\section*{Premises and conventions}

I consider a plane silicon surface exposed to a gas of halogen atoms X of mass $m$. The $z$ axis is the outward normal, so the gas lies on the side of positive $z$. I write $\mathbf{u}$ for the velocity of an atom in the frame in which the surface is at rest, $u$ for its magnitude, and $w=-u_z$ for its component towards the surface. The etch rate $R$ is the speed at which the surface recedes into the solid along its normal, counted positive when silicon is removed. Every flux is a number of particles per unit time and per unit area of this plane. Boltzmann's constant is $k$, and energies are per atom. I work from six premises.

\begin{enumerate}
\item[(P1)] The solid is uniform and contains $N_{\mathrm{Si}}$ silicon atoms per unit volume.

\item[(P2)] The atoms arriving at the surface, those with $w>0$, are distributed in velocity as the corresponding half of a classical Maxwellian gas at rest, of number density $n$ and temperature $T_g$. This premise defines $n$, and $v$ denotes the mean speed of that Maxwellian.

\item[(P3)] The etching is spontaneous: silicon is removed by reaction with these atoms, with no contribution from ions, electrons, photons or incident molecules. It leaves as volatile products $\mathrm{SiX}_j$, with $j$ between 1 and 4, and no product returns to the surface.

\item[(P4)] A fraction $g$ of the incident atoms is consumed by the etching reaction; I call $g$ the reaction probability per incident atom. The remaining fraction $1-g$ goes back to the gas without silicon, either as atoms or as molecules $\mathrm{X}_2$ formed on the surface.

\item[(P5)] The surface is in a steady state: the halogenated layer between the unreacted solid and the gas holds constant amounts of halogen and of silicon per unit area.

\item[(P6)] The gas temperature $T_g$ and the surface temperature $T_s$ have a common value $T$, and $g=g_0\exp(-E/kT)$ with $0<g_0\le 1$ and $E\ge 0$. The parameters $g_0$ and $E$, the density $N_{\mathrm{Si}}$ and the proportions of the products are independent of $T$ and $n$ over the range considered.
\end{enumerate}

\section*{Step 1: the mean speed}

With the abbreviation $a=m/(2kT_g)$, the Maxwellian of (P2) is a product of three Gaussian factors,
\begin{equation}
f(\mathbf{u})=n\,\varphi(u_x)\,\varphi(u_y)\,\varphi(u_z),
\qquad
\varphi(\xi)=\sqrt{\frac{a}{\pi}}\;e^{-a\xi^2},
\label{eq:maxwell}
\end{equation}
where $f\,d^3u$ is the number of atoms per unit volume with velocity in the element $d^3u$. Its moments follow from the integrals $I_l=\int_0^\infty \xi^l e^{-a\xi^2}\,d\xi$. For odd $l$ I substitute $y=a\xi^2$, so that $\xi\,d\xi=dy/(2a)$, and find
\begin{equation}
I_1=\frac{1}{2a}\int_0^\infty e^{-y}\,dy=\frac{1}{2a},
\qquad
I_3=\frac{1}{2a^2}\int_0^\infty y\,e^{-y}\,dy=\frac{1}{2a^2}.
\label{eq:moments}
\end{equation}
The square of $2I_0$ is a Gaussian integral over a whole plane, which in polar coordinates equals $2\pi I_1=\pi/a$. Hence $2I_0=\sqrt{\pi/a}$, each factor $\varphi$ integrates to one, and $f$ integrates to $n$.

The function $f$ depends on the velocity through its magnitude. A spherical shell in velocity space has the volume $4\pi u^2\,du$, so the fraction of atoms with speed between $u$ and $u+du$ is $F(u)\,du$, with
\begin{equation}
F(u)=4\pi\left(\frac{a}{\pi}\right)^{3/2}u^2e^{-au^2}.
\label{eq:speeds}
\end{equation}
I multiply by $u$, integrate, and use $I_3$ from \eqref{eq:moments}:
\begin{equation}
v=\int_0^\infty uF(u)\,du
=4\pi\left(\frac{a}{\pi}\right)^{3/2}\frac{1}{2a^2}
=\frac{2}{\sqrt{\pi a}}
=\sqrt{\frac{8kT_g}{\pi m}}.
\label{eq:mean}
\end{equation}

\section*{Step 2: the incident flux}

I choose a patch of surface of area $S$ and a short time $dt$. An atom of velocity $\mathbf{u}$ with $w>0$ reaches the patch within $dt$ if it starts inside the oblique cylinder that has the patch as its base and extends by $-\mathbf{u}\,dt$ into the gas. The height of this cylinder is $w\,dt$ and its volume is $Sw\,dt$, so it contains $Sw\,dt\,f\,d^3u$ atoms of the velocity class in question. Dividing by $S\,dt$ and summing over the incoming velocities gives the incident flux
\begin{equation}
\Gamma=\int_{w>0} w\,f(\mathbf{u})\,d^3u .
\label{eq:fluxdef}
\end{equation}
The integral runs over the half of velocity space that (P2) specifies, so it requires no assumption about the atoms that leave the surface.

I insert \eqref{eq:maxwell}. The integrations over $u_x$ and $u_y$ each give one, and $\varphi$ is even, so that
\begin{equation}
\Gamma=n\int_0^\infty w\,\varphi(w)\,dw
=n\sqrt{\frac{a}{\pi}}\;I_1
=\frac{n}{2\sqrt{\pi a}}.
\label{eq:fluxint}
\end{equation}
Comparison with \eqref{eq:mean} gives
\begin{equation}
\Gamma=\frac{nv}{4}=n\sqrt{\frac{kT_g}{2\pi m}}.
\label{eq:flux}
\end{equation}

I can obtain the factor $1/4$ a second way, by separating speed from direction. Let $\theta$ be the angle between the velocity and the inward normal, so that $w=u\cos\theta$. In an isotropic distribution the fraction of directions between $\theta$ and $\theta+d\theta$ is $\tfrac12\sin\theta\,d\theta$, and \eqref{eq:fluxdef} becomes
\begin{equation}
\Gamma=n\int_0^\infty uF(u)\,du\;
\int_0^{\pi/2}\tfrac12\cos\theta\,\sin\theta\,d\theta
=nv\cdot\frac14 .
\label{eq:angular}
\end{equation}
The quarter is thus the product of two halves: one half of the directions point towards the surface, and the mean of $\cos\theta$ over those directions is one half.

\section*{Step 3: the consumed flux}

Premise (P4) allows the fate of an atom to depend on its velocity. Let $P(\mathbf{u})$ be the probability that an atom arriving with velocity $\mathbf{u}$ is consumed by the etching reaction on the steady surface. Each velocity class contributes its arrival rate $wf\,d^3u$ times this probability to the consumed flux. The fraction consumed is therefore
\begin{equation}
g=\frac{1}{\Gamma}\int_{w>0}P(\mathbf{u})\,w\,f(\mathbf{u})\,d^3u .
\label{eq:gdef}
\end{equation}
This identifies $g$ as the average of $P$ over the arriving flux, in which each velocity is weighted by $wf$. The weight is non-negative and $P$ lies between zero and one, so $g$ lies between zero and one as well. With this definition the consumed flux is $g\Gamma$ whatever the velocity dependence of $P$.

\section*{Step 4: the balances of halogen and silicon}

Let $J_j$ be the flux of the product $\mathrm{SiX}_j$ leaving the surface. Each product molecule carries one silicon atom and $j$ halogen atoms. I define the silicon flux $J$ and, for $J>0$, the mean number $s$ of halogen atoms carried off per silicon atom by
\begin{equation}
J=\sum_{j=1}^{4}J_j,
\qquad
s=\frac{1}{J}\sum_{j=1}^{4}j\,J_j .
\label{eq:sdef}
\end{equation}
As a weighted mean of $j$, the number $s$ lies between 1 and 4 and need not be an integer. If a fraction $x$ of the silicon leaves as $\mathrm{SiX}_2$ and the rest as $\mathrm{SiX}_4$, for example, then $s=2x+4(1-x)=4-2x$.

Let $\sigma_{\mathrm X}$ be the number of halogen atoms held per unit area in the surface layer. The layer gains halogen at the rate $\Gamma$. By (P4) it returns halogen without silicon at the rate $(1-g)\Gamma$, each molecule $\mathrm{X}_2$ being counted as two atoms, and by \eqref{eq:sdef} it loses halogen in the products at the rate $sJ$. Conservation of halogen atoms reads
\begin{equation}
\frac{d\sigma_{\mathrm X}}{dt}=\Gamma-(1-g)\Gamma-sJ=g\Gamma-sJ .
\label{eq:halogen}
\end{equation}
The left side vanishes by (P5), which leaves
\begin{equation}
J=\frac{g\Gamma}{s}.
\label{eq:J}
\end{equation}
The number of silicon atoms removed per incident halogen atom is therefore $J/\Gamma=g/s$. In my convention $g$ counts halogen atoms consumed and $g/s$ counts silicon atoms removed.

For the silicon balance, let $h$ be the thickness of the unreacted solid, measured from a plane fixed in its interior, so that $R=-dh/dt$. Let $\sigma_{\mathrm{Si}}$ be the number of silicon atoms per unit area in the halogenated layer. By (P1) the silicon above the fixed plane amounts to $N_{\mathrm{Si}}h+\sigma_{\mathrm{Si}}$ atoms per unit area, and by (P3) this amount changes through the departure of products:
\begin{equation}
\frac{d}{dt}\left(N_{\mathrm{Si}}h+\sigma_{\mathrm{Si}}\right)=-J .
\label{eq:silicon}
\end{equation}
Since $\sigma_{\mathrm{Si}}$ is constant by (P5), this reduces to $N_{\mathrm{Si}}R=J$. I substitute \eqref{eq:J} for $J$ and \eqref{eq:flux} for $\Gamma$ and arrive at
\begin{equation}
\boxed{\,R=\frac{g\,n\,v}{4\,s\,N_{\mathrm{Si}}}\,}
\label{eq:rate}
\end{equation}
under the premises (P1) to (P5). The quantities $g$, $s$ and $n/N_{\mathrm{Si}}$ are pure numbers, so $R$ has the dimension of the speed $v$.

Because $g\le1$, the supply of atoms bounds the rate at given $s$:
\begin{equation}
R\le R_{\max}=\frac{nv}{4sN_{\mathrm{Si}}},
\qquad
\frac{R}{R_{\max}}=g .
\label{eq:bound}
\end{equation}
Furthermore, the Maxwellian has no preferred direction, so \eqref{eq:flux} holds for a plane of any orientation that satisfies (P2). Two such planes of the same solid, with equal $n$, $T_g$, $g$ and $s$, recede at the same rate along their respective normals.

\section*{Step 5: the temperature dependence}

I now use (P6). Setting $T_g=T$ in \eqref{eq:mean} and inserting the result, together with the activated form of $g$, into \eqref{eq:rate} gives
\begin{equation}
R=\frac{g_0\,n}{4sN_{\mathrm{Si}}}\sqrt{\frac{8kT}{\pi m}}\;e^{-E/kT}.
\label{eq:inserted}
\end{equation}
Taking the factor $1/4$ under the root turns $8/\pi$ into $8/(16\pi)=1/(2\pi)$. I collect the factors that are independent of $n$ and $T$ into one coefficient $A$ and obtain
\begin{equation}
\boxed{\,R=A\,n\,T^{1/2}\,e^{-E/kT}\,},
\qquad
A=\frac{g_0}{sN_{\mathrm{Si}}}\sqrt{\frac{k}{2\pi m}},
\label{eq:arrhenius}
\end{equation}
under the premises (P1) to (P6). The factor $nT^{1/2}$ comes from the arrival rate and the exponential from the reaction probability. The rate is of first order in $n$, because (P6) makes $g$ and $s$ independent of $n$. The dimension of $A$ is length to the fourth power, divided by time and by the square root of temperature.

The parameters $g_0$ and $s$ enter \eqref{eq:arrhenius} through the ratio $g_0/s$. A surface that releases $\mathrm{SiX}_4$ with prefactor $g_0$ and one that releases $\mathrm{SiX}_2$ with prefactor $g_0/2$ thus etch at the same rate at every $n$ and $T$, provided $E$, $m$ and $N_{\mathrm{Si}}$ agree. It follows that a knowledge of $R(n,T)$, $m$ and $N_{\mathrm{Si}}$ fixes $g_0/s$ and leaves the two separate values open.

\section*{Step 6: the role of the common temperature}

In this step I let $T_g$ and $T_s$ differ, and I evaluate \eqref{eq:gdef} for two model rules for $P$. In the first rule the surface supplies the activation energy, and $P=g_0\exp(-E/kT_s)$ for every incoming velocity. This constant comes out of the integral, the remaining integral is $\Gamma$, and
\begin{equation}
g_{\mathrm I}=g_0\,e^{-E/kT_s}.
\label{eq:ruleone}
\end{equation}

In the second rule the incoming atom supplies the activation energy: $P=g_0$ if the kinetic energy of its normal motion, $mw^2/2$, is at least $E$, and $P=0$ otherwise. The threshold velocity is $w_E=\sqrt{2E/m}$. The tangential integrations again give one, and the substitution $y=aw^2$ yields
\begin{equation}
g_{\mathrm{II}}
=g_0\,\frac{\int_{w_E}^\infty w\,e^{-aw^2}\,dw}{\int_0^\infty w\,e^{-aw^2}\,dw}
=g_0\,e^{-aw_E^2}
=g_0\,e^{-E/kT_g}.
\label{eq:ruletwo}
\end{equation}
The flux \eqref{eq:flux} contains the gas temperature under either rule, so the two rates are
\begin{equation}
R_{\mathrm I}=A\,n\,T_g^{1/2}e^{-E/kT_s},
\qquad
R_{\mathrm{II}}=A\,n\,T_g^{1/2}e^{-E/kT_g}.
\label{eq:tworates}
\end{equation}
For $E>0$ they differ when $T_g\ne T_s$, and both reduce to \eqref{eq:arrhenius} when $T_g=T_s=T$. Each rule therefore realises the form of $g$ laid down in (P6), and at a common temperature I can use \eqref{eq:arrhenius} without choosing between them.

\section*{Step 7: the slope of an Arrhenius plot}

I return to a common temperature and define the apparent activation energy as the slope
\begin{equation}
E_{\mathrm{app}}=-k\,\frac{d\ln R}{d(1/T)}=kT^2\,\frac{d\ln R}{dT},
\label{eq:appdef}
\end{equation}
where the second form follows from $d(1/T)=-dT/T^2$. Quantities under a logarithm are taken in fixed units, whose choice does not affect the derivative. At fixed density, \eqref{eq:arrhenius} gives
\begin{equation}
\left(\frac{\partial\ln R}{\partial T}\right)_{n}
=\frac{1}{2T}+\frac{E}{kT^2},
\qquad
E_{\mathrm{app}}^{(n)}=E+\tfrac12kT .
\label{eq:fixedn}
\end{equation}

If I hold the partial pressure $p=nkT$ of the Maxwellian gas of atoms fixed instead, the density falls as $1/T$. Eliminating $n$ from \eqref{eq:arrhenius} and differentiating as before gives
\begin{equation}
R=\frac{Ap}{k}\,T^{-1/2}e^{-E/kT},
\qquad
E_{\mathrm{app}}^{(p)}=E-\tfrac12kT .
\label{eq:fixedp}
\end{equation}
The two slopes differ by $kT$, and their mean is $E$. At fixed density the rate rises with temperature throughout the range of (P6), whereas at fixed pressure it rises for $kT<2E$ and falls for $kT>2E$. Dividing out the arrival factor removes the dependence on what is held fixed: by \eqref{eq:arrhenius}, $\ln[R/(nT^{1/2})]$ is a linear function of $1/T$, with slope $-E/k$ and intercept $\ln A$.

\section*{Step 8: the density next to the surface}

Premise (P2) defines $n$ through the incoming atoms. The total density $n_w$ of atoms immediately in front of the surface also counts the outgoing ones. To relate the two, I let $\beta$ be the fraction of incident atoms that do not come back as atoms. It includes both etching and recombination to $\mathrm{X}_2$, so $g\le\beta\le1$. For this step I add the premise that the returning atoms form the outgoing half of a Maxwellian at the temperature $T_g$, with a density parameter $n'$.

By the calculation of Step 2 their flux is $n'v/4$. This must equal $(1-\beta)nv/4$, so $n'=(1-\beta)n$. Each half of a Maxwellian holds half of its density parameter, and therefore
\begin{equation}
n_w=\frac{n}{2}+\frac{n'}{2}=n\left(1-\frac{\beta}{2}\right).
\label{eq:wall}
\end{equation}
Solving for $n$ and substituting in \eqref{eq:rate}, I find
\begin{equation}
R=\frac{g\,n_w\,v}{4\,s\,N_{\mathrm{Si}}\,(1-\beta/2)} .
\label{eq:ratewall}
\end{equation}
Putting $n_w$ in the place of $n$ in \eqref{eq:rate} would thus give a rate that is too low by the fraction $\beta/2$ of the true one. Without recombination this fraction is $g/2$.

\section*{Numerical illustration: Br atoms on n$^+$ polysilicon}

I take bromine atoms of mass $m=79.904$~amu on a model of n$^+$ polysilicon, with gas and surface at $T=450$~K. The following values are assumed parameters of the model: a silicon density $N_{\mathrm{Si}}=5 \times 10^{22}\ \mathrm{cm^{-3}}$, an atom density $n=10^{15}\ \mathrm{cm^{-3}}$, a prefactor $g_0=0.1$, an activation energy $E=0.2$~eV, and $s=4$, which means that all the silicon leaves as $\mathrm{SiBr}_4$. I treat the film as a uniform solid with a plane surface, and I let the assumed $g_0$ and $E$ stand for the effects of its doping and grain structure. The results below belong to this model and are not properties of a measured film.

The thermal energy is $kT=38.8$~meV, and the assumed density corresponds to a partial pressure $p=6.21$~Pa. Equations \eqref{eq:mean} and \eqref{eq:flux} give the mean speed and the incident flux,
\begin{equation}
v=345\ \mathrm{m\,s^{-1}},
\qquad
\Gamma=8.63 \times 10^{18}\ \mathrm{cm^{-2}\,s^{-1}}.
\end{equation}
With $E/kT=5.16$, premise (P6) and equation \eqref{eq:J} give the reaction probability and the flux of silicon leaving the surface,
\begin{equation}
g=5.76 \times 10^{-4},
\qquad
J=1.24 \times 10^{15}\ \mathrm{cm^{-2}\,s^{-1}}.
\end{equation}
On average $s/g=6950$ bromine atoms strike the surface for each silicon atom removed. Dividing $J$ by $N_{\mathrm{Si}}$, I obtain the etch rate
\begin{equation}
R=0.248\ \mathrm{nm\,s^{-1}}=14.9\ \mathrm{nm\,min^{-1}},
\end{equation}
which is the fraction $g$ of the supply bound $R_{\max}=432\ \mathrm{nm\,s^{-1}}$ of \eqref{eq:bound}. The coefficient in \eqref{eq:arrhenius} is
\begin{equation}
A=2.03 \times 10^{-22}\ \mathrm{cm^4\,s^{-1}\,K^{-1/2}},
\end{equation}
and $AnT^{1/2}\exp(-E/kT)$ returns the same rate, $14.9\ \mathrm{nm\,min^{-1}}$. If the returning atoms obey the premise of Step 8 and none recombine, \eqref{eq:wall} puts the density next to the surface below $n$ by $0.0288$\,\%.

From \eqref{eq:fixedn} and \eqref{eq:fixedp}, the apparent activation energy is $0.219$~eV at fixed density and $0.181$~eV at fixed pressure. At fixed density the rate rises by $1.26$\,\% per kelvin, and the factor $T^{1/2}$ accounts for $8.84$\,\% of that rise. At constant $n$ and $T$ the thickness decreases linearly in time, so a model film of initial thickness $h_0=100$~nm is cleared after $h_0/R=403$~s.

Step 7 is illustrated by the Arrhenius plot of this model, which shows $R$ on a logarithmic scale against $1/T$ at the fixed density $n=10^{15}\ \mathrm{cm^{-3}}$ and at the fixed pressure $p=6.21$~Pa, with $g_0$, $E$, $s$ and $N_{\mathrm{Si}}$ as assumed above. The two curves cross at $T=450$~K, and the straight line between them, for which I hold the incident flux at its value at that temperature, has the slope that corresponds to $E=0.2$~eV alone. The curve at fixed density is steeper than this line and the curve at fixed pressure is flatter, since their apparent activation energies are $E+\tfrac12kT$ and $E-\tfrac12kT$.

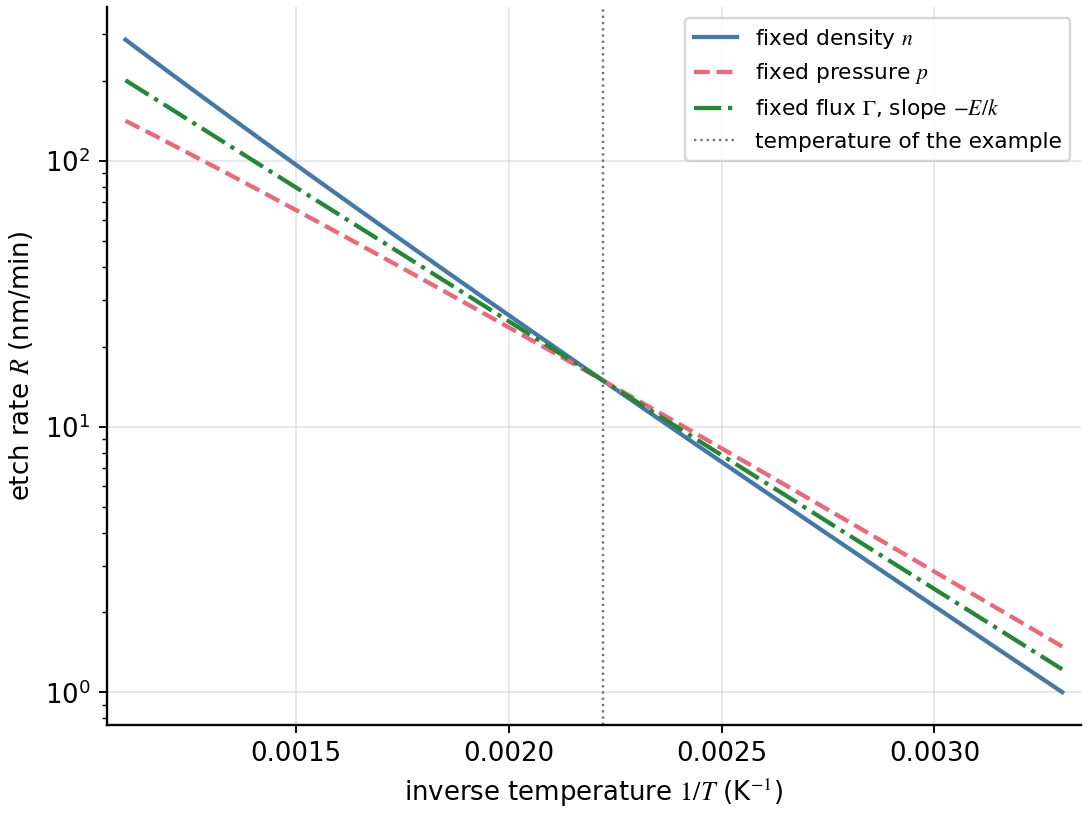

